## Premises and conventions

Hartree atomic units are used: lengths in bohr, energies in hartree. The derivation rests on these premises.

1. Space is represented by a finite grid of $m$ points with cell volumes $w_i$. The Kohn-Sham Hamiltonian is a real symmetric matrix
$$H=T+V_{\rm ext}+V,\qquad V=\mathrm{diag}(v_i),$$
where $v=v_{\rm Hxc}$ is the Hartree-exchange-correlation potential.
2. An even number of electrons doubly occupies the lowest eigenvectors $\varphi_a$ of $H$, normalised to $\varphi_a^T\varphi_a=1$. The levels $\varepsilon_a$ are nondegenerate.
3. The number of electrons in cell $i$ is $p_i=w_in_i=2\sum_a^{\rm occ}\varphi_{a,i}^2$. Hence $p_i/p_{0,i}=n_i/n_{0,i}$, so either quantity can be used in the update.
4. The target density $n_0$ is positive at each grid point and belongs to a potential $\bar v$ with $\bar v_i>0$.

The van Leeuwen-Baerends update, with a damping parameter $\beta>0$, is
$$v_{k+1,i}=v_{k,i}\left[1+\beta\left(\frac{n_{k,i}}{n_{0,i}}-1\right)\right].\tag{1}$$
For $\beta=1$ it reads $v_{k+1}=v_kn_k/n_0$. Where the density is too high, the positive potential is raised.

## 1. Fixed points

Setting $v_{k+1}=v_k=v$ in (1) gives
$$\beta v_i\left(\frac{n_i}{n_{0,i}}-1\right)=0 .$$
Since $\beta>0$ and $v_i>0$, this requires $n_i=n_{0,i}$ at each point. Conversely, $n=n_0$ makes the bracket in (1) equal to 1. The positive fixed points are therefore exactly the positive potentials that reproduce the target density.

Adding a constant to $v$ shifts all levels and leaves the eigenvectors unchanged. Thus $\bar v+\text{const}$ is also a fixed point while it stays positive. To select one member of this family, a constant is added after each update so that the value at the outermost point remains $\bar v_m$.

## 2. Density response

Let $v=\bar v+\delta$. First-order perturbation theory gives
$$\delta\varphi_a=-\sum_{b\ne a}\varphi_b\,\frac{\delta_{ba}}{\varepsilon_b-\varepsilon_a},\qquad \delta_{ba}=\sum_j\varphi_{b,j}\,\delta_j\,\varphi_{a,j}.$$
Since $\delta p_i=4\sum_a^{\rm occ}\varphi_{a,i}\,\delta\varphi_{a,i}$, terms with both $a$ and $b$ occupied appear in pairs with opposite denominators and cancel. What remains is $\delta p=X\delta$ with
$$X_{ij}=-4\sum_a^{\rm occ}\sum_b^{\rm empty}\frac{\varphi_{a,i}\varphi_{b,i}\varphi_{a,j}\varphi_{b,j}}{\varepsilon_b-\varepsilon_a}.\tag{2}$$
This is the grid form of the Kohn-Sham response function, $X_{ij}=w_i\,\chi_s(r_i,r_j)\,w_j$. For any real vector $x$,
$$x^TXx=-4\sum_a^{\rm occ}\sum_b^{\rm empty}\frac{x_{ba}^2}{\varepsilon_b-\varepsilon_a}\le 0,$$
so $X$ is negative semidefinite. A constant $x$ gives $x_{ba}=0$ by orthogonality, hence $X\mathbf 1=0$. A further premise is that constants are the whole null space of $X$; Section 6 proves this for two electrons.

## 3. Error map

Insert $v_k=\bar v+\delta_k$ and $p_k=p_0+X\delta_k+O(\delta_k^2)$ into (1):
$$v_{k+1}=(\bar v+\delta_k)\left[1+\beta\frac{X\delta_k}{p_0}+O(\delta_k^2)\right]
=\bar v+\delta_k+\beta\frac{\bar v}{p_0}X\delta_k+O(\delta_k^2).$$
Before the constant is adjusted, the linear error map is therefore
$$M=1+\beta DX,\qquad D=\mathrm{diag}(\bar v_i/p_{0,i}).\tag{3}$$
In continuum notation, $M=1+\beta(\bar v/n_0)\chi_s$.

Because $D$ is positive, it has a positive square root, and
$$D^{-1/2}MD^{1/2}=1-\beta K,\qquad K=-D^{1/2}XD^{1/2}.\tag{4}$$
$K$ is symmetric and positive semidefinite. Thus $M$ is diagonalisable and has real eigenvalues $1-\beta\lambda$, where $\lambda\ge0$ are the eigenvalues of $K$. One of them is $\lambda=0$, with the constant potential as its error vector. The others satisfy
$$0<\lambda_{\min}\le\lambda\le\lambda_{\max}.$$

**The constant mode.** Adjusting the outermost value applies $\Pi x=x-x_m\mathbf 1$ to the error. If $M\delta=\theta\delta$ for a nonconstant eigenvector, then $M\mathbf 1=\mathbf 1$ and $\Pi\mathbf 1=0$ give
$$\Pi M(\Pi\delta)=\Pi(\theta\delta-\delta_m\mathbf 1)=\theta\,\Pi\delta .$$
The null space of $\Pi$ consists of constants, so the $m-1$ vectors $\Pi\delta$ are linearly independent. They span the errors that vanish at the outermost point. The adjusted iteration thus keeps all multipliers $1-\beta\lambda$ with $\lambda>0$ and loses the multiplier 1.

## 4. Local linear convergence

Define
$$\rho=\max_{\lambda>0}|1-\beta\lambda| .$$
All $\lambda$ here are positive, so $\rho<1$ holds if and only if
$$\boxed{\;\beta\lambda_{\max}<2\;}\tag{5}$$
For $\beta=1$ this says that the spectrum of $(\bar v/n_0)\chi_s$, apart from the zero of the constant mode, lies in $(-2,0)$.

Measure errors by the Euclidean norm of their coefficients in the eigenvectors $\Pi\delta$. The linear map then multiplies the norm by at most $\rho$. Nondegenerate levels make the density a smooth function of the potential, so near $\bar v$ there is a constant $B>0$ with
$$\|\delta_{k+1}\|\le\left(\rho+B\|\delta_k\|\right)\|\delta_k\| .$$
If (5) holds and the starting error lies within this neighbourhood and obeys $\|\delta_0\|\le(1-\rho)/(2B)$, the factor in brackets is at most $(1+\rho)/2<1$. By induction the error tends to zero. The bracket then tends to $\rho$, which bounds the asymptotic error ratio: convergence is linear. If $\beta\lambda_{\max}>2$, the corresponding error component grows under the linear map, since its multiplier is below $-1$.

**Best damping.** For $\beta>0$,
$$\rho=\max(1-\beta\lambda_{\min},\ \beta\lambda_{\max}-1).$$
The first entry falls with $\beta$ and the second rises, so the minimum lies at their crossing:
$$\beta_*=\frac{2}{\lambda_{\max}+\lambda_{\min}},\qquad \rho_*=\frac{\lambda_{\max}-\lambda_{\min}}{\lambda_{\max}+\lambda_{\min}}.\tag{6}$$

## 5. Short waves and density noise

Take a uniform, spin-unpolarised system of density $n$ in the continuum, with Fermi wavevector $k_F$ and constant $v>0$. Apply $\delta v=A\cos(\mathbf q\cdot\mathbf r)$ with $q>2k_F$. The perturbation couples an occupied plane wave $\mathbf k$ to the empty waves $\mathbf k\pm\mathbf q$, with energy differences $q^2/2\pm\mathbf k\cdot\mathbf q>0$. In a volume $\Omega$ this orbital contributes
$$-\frac{A}{\Omega}\cos(\mathbf q\cdot\mathbf r)\left[\frac1{q^2/2+\mathbf k\cdot\mathbf q}+\frac1{q^2/2-\mathbf k\cdot\mathbf q}\right]$$
to the density change. Adding the fractions and summing over occupied spin orbitals gives
$$\chi_s(q)=-\frac1\Omega\sum_{\mathbf k,\sigma}^{\rm occ}\frac{q^2}{q^4/4-(\mathbf k\cdot\mathbf q)^2}.$$
The average of $(\mathbf k\cdot\mathbf q)^2/q^2$ over the Fermi sphere is $k_F^2/5$. Expansion for $q\gg k_F$ therefore yields
$$\chi_s(q)=-\frac{4n}{q^2}\left[1+\frac{4k_F^2}{5q^2}+O(q^{-4})\right].\tag{7}$$
The error multiplier of this wave is
$$1+\beta\frac vn\chi_s(q)=1-\frac{4\beta v}{q^2}+O(q^{-4}).\tag{8}$$
It tends to 1 as $q\to\infty$. In this continuum system no number $\rho<1$ bounds the multipliers of all wavelengths.

The wavevector $q/k_F$ is varied in the plot of the error multiplier $1+\beta(v/n)\chi_s(q)$, with $\beta v=k_F^2$ held fixed in atomic units. The full sum over the Fermi sphere lies below the leading term of (8), and the two merge for short waves. Both approach 1, where an update no longer reduces the error.

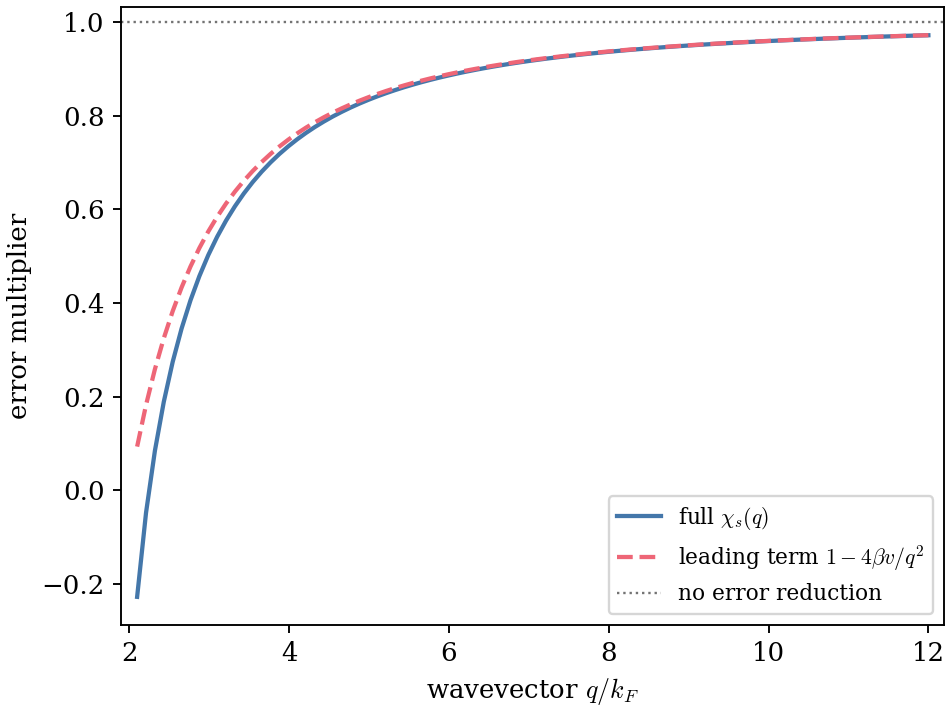

Now let the target contain a number-conserving error $\eta$. The fixed point reproduces $n_0+\eta$, so to first order its potential error obeys $\chi_s\delta v=\eta$. For a short wave,
$$\delta v_q=\frac{\eta_q}{\chi_s(q)}\simeq-\frac{q^2}{4n}\,\eta_q.\tag{9}$$
As $q\to\infty$, the error multiplier (8) tends to 1 and the noise amplification $|\delta v_q/\eta_q|$ grows without bound.

## 6. Two electrons on a radial grid

For H$^-$, restrict the potentials to spherical ones and put both electrons in one $s$ orbital $u(r)/(\sqrt{4\pi}\,r)$. The grid is $r_i=ih$, $i=1,\dots,m$, with $u=0$ at $r=0$ and at $r=L=(m+1)h$. Let $c_i\propto u(r_i)$ with $\sum_ic_i^2=1$, so that $p_i=2c_i^2$. The Hamiltonian has diagonal entries $1/h^2+v_{s,i}$ and neighbour entries $-h^{-2}/2$, where $v_{s,i}=-1/r_i+v_i$.

**Exact inversion.** For given $c_i>0$, solving $Hc=\varepsilon_0c$ for the potential gives
$$v_{s,i}=\varepsilon_0+\frac{c_{i+1}+c_{i-1}-2c_i}{2c_ih^2},\qquad c_0=c_{m+1}=0.\tag{10}$$
The neighbour entries are negative and connect all points. By the Perron-Frobenius theorem, the positive vector $c$ is the nondegenerate ground state. A symmetric tridiagonal matrix with nonzero neighbour entries has no repeated eigenvalue, so premise 2 holds.

**Spectrum of $K$.** Let $C=\mathrm{diag}(c_i)$ and
$$R=\sum_{b>0}\frac{\varphi_b\varphi_b^T}{\varepsilon_b-\varepsilon_0}.$$
Equation (2) becomes $X=-4CRC$. With $D=VC^{-2}/2$, evaluated at $\bar v$, equation (4) gives
$$K=V^{1/2}(2R)V^{1/2}.\tag{11}$$
If $X\delta=0$, then $RC\delta=0$, so $C\delta$ is proportional to $c$ and $\delta$ is constant. This proves the null-space premise.

The nonzero eigenvalues of (11) equal those of $2R^{1/2}VR^{1/2}$ on the space orthogonal to $c$. There, $v_{\min}R\le R^{1/2}VR^{1/2}\le v_{\max}R$. Hence
$$\frac{2v_{\min}}{\varepsilon_{\max}-\varepsilon_0}\le\lambda_{\min}\le\frac{2v_{\max}}{\varepsilon_{\max}-\varepsilon_0},\qquad \lambda_{\max}\le\frac{2v_{\max}}{\varepsilon_1-\varepsilon_0}.\tag{12}$$

**A criterion for instability at $\beta=1$.** Let $H_0=H-V$ be the bare one-electron Hamiltonian, and suppose that two of its eigenvalues lie below $\varepsilon_0$. On the plane of their eigenvectors, $y^T(H_0-\varepsilon_0)y<0$ for $y\ne0$. This plane contains a nonzero $y$ orthogonal to $c$, for which
$$y^T(H-\varepsilon_0)y<y^TVy .$$
Orthogonal to $c$, write $y=R^{1/2}z$. The left side becomes $z^Tz$, and therefore
$$z^Tz<z^TR^{1/2}VR^{1/2}z .$$
Thus $R^{1/2}VR^{1/2}$ has an eigenvalue above 1, which means $\lambda_{\max}>2$. The undamped update is then linearly unstable.

**Noise at the shortest grid wave.** Let $s_i=(-1)^i$ and $\bar s=\sum_is_ic_i^2$. A relative density error of amplitude $\eta_0$ that conserves the electron number is
$$\delta p_i=\eta_0(s_i-\bar s)p_i .$$
From $\delta p_i=4c_i\delta c_i$ follows $\delta c_i=\tfrac12\eta_0(s_i-\bar s)c_i$. The first-order equation is
$$(H-\varepsilon_0)\delta c=(\delta\varepsilon-\delta v)c .$$
The term with $\bar s$ drops out because $(H-\varepsilon_0)c=0$. For the alternating term, the neighbours have opposite sign:
$$[(H-\varepsilon_0)(sc)]_i=s_i\left[\left(\frac1{h^2}+v_{s,i}-\varepsilon_0\right)c_i+\frac{(c_{i+1}+c_{i-1})/2}{h^2}\right].$$
By $Hc=\varepsilon_0c$, the last fraction equals $(1/h^2+v_{s,i}-\varepsilon_0)c_i$. The two contributions add, and
$$\delta v_i=\text{const}-\eta_0s_i\left(\frac1{h^2}+v_{s,i}-\varepsilon_0\right).\tag{13}$$
The kinetic eigenvalue of the alternating wave away from the ends is $2/h^2$. If this value replaces the continuum kinetic energy $q^2/2$ in (9), the leading term of (13) results.

## 7. Numerical illustration: H$^-$

The grid has $m=39$ points and a wall at $L=10$ bohr, hence $h=0.250$ bohr. The model target density is $p_i=2c_i^2$ with
$$c_i\propto(1-e^{-\kappa r_i})\sinh[\gamma(L-r_i)],\qquad \kappa=2[1-\gamma\coth(\gamma L)].$$
The decay constant $\gamma=0.25$ bohr$^{-1}$ is assumed. This $\kappa$ gives $-u''(0)/2=u'(0)$, the condition that matches the nuclear term $-1/r$. The energy zero is fixed by
$$\varepsilon_0=-\frac{\cosh(\gamma h)-1}{h^2},$$
for which the $\sinh$ factor alone would give $v_s=0$ in (10) at every grid point except the first. All results below belong to this model of H$^-$.

**Potential.** Equation (10) and $\bar v_i=v_{s,i}+1/r_i$ give a potential between 0.103 and 0.645 hartree. It is positive at each grid point, as premise 4 requires. The orbital energy is $\varepsilon_0=-0.0313$ hartree.

**Undamped update.** The second eigenvalue of the bare Hamiltonian $H_0$ is −0.112 hartree, which lies below $\varepsilon_0$. The criterion of Section 6 therefore predicts instability. Diagonalising (11) confirms it:
$$\lambda_{\max}=3.69,\qquad 1-\lambda_{\max}=−2.69.$$
The error in this mode changes sign and grows at each step of the linear map.

**Damped update.** The smallest nonzero eigenvalue is $\lambda_{\min}=0.00712$. Equation (12) bounds it by 0.00642 and 0.0403. From (6),
$$\beta_*=0.541,\qquad \rho_*=0.99615.$$
Condition (5) is satisfied, and the iteration converges linearly from a sufficiently close start. At the asymptotic factor $\rho_*$, reducing the error tenfold takes
$$\frac{\ln 10}{-\ln\rho_*}=597$$
steps.

**Noise.** Let the target carry an alternating relative density error of assumed amplitude $\eta_0=0.001$. At $r=5$ bohr, equation (13) gives an alternating potential error of amplitude 0.0160 hartree, apart from the constant.

**Final result.** For this H$^-$ model the update $v_{k+1}=v_kn_k/n_0$ is linearly unstable. With damping $\beta_*=0.541$ it converges linearly with asymptotic factor $\rho_*=0.99615$.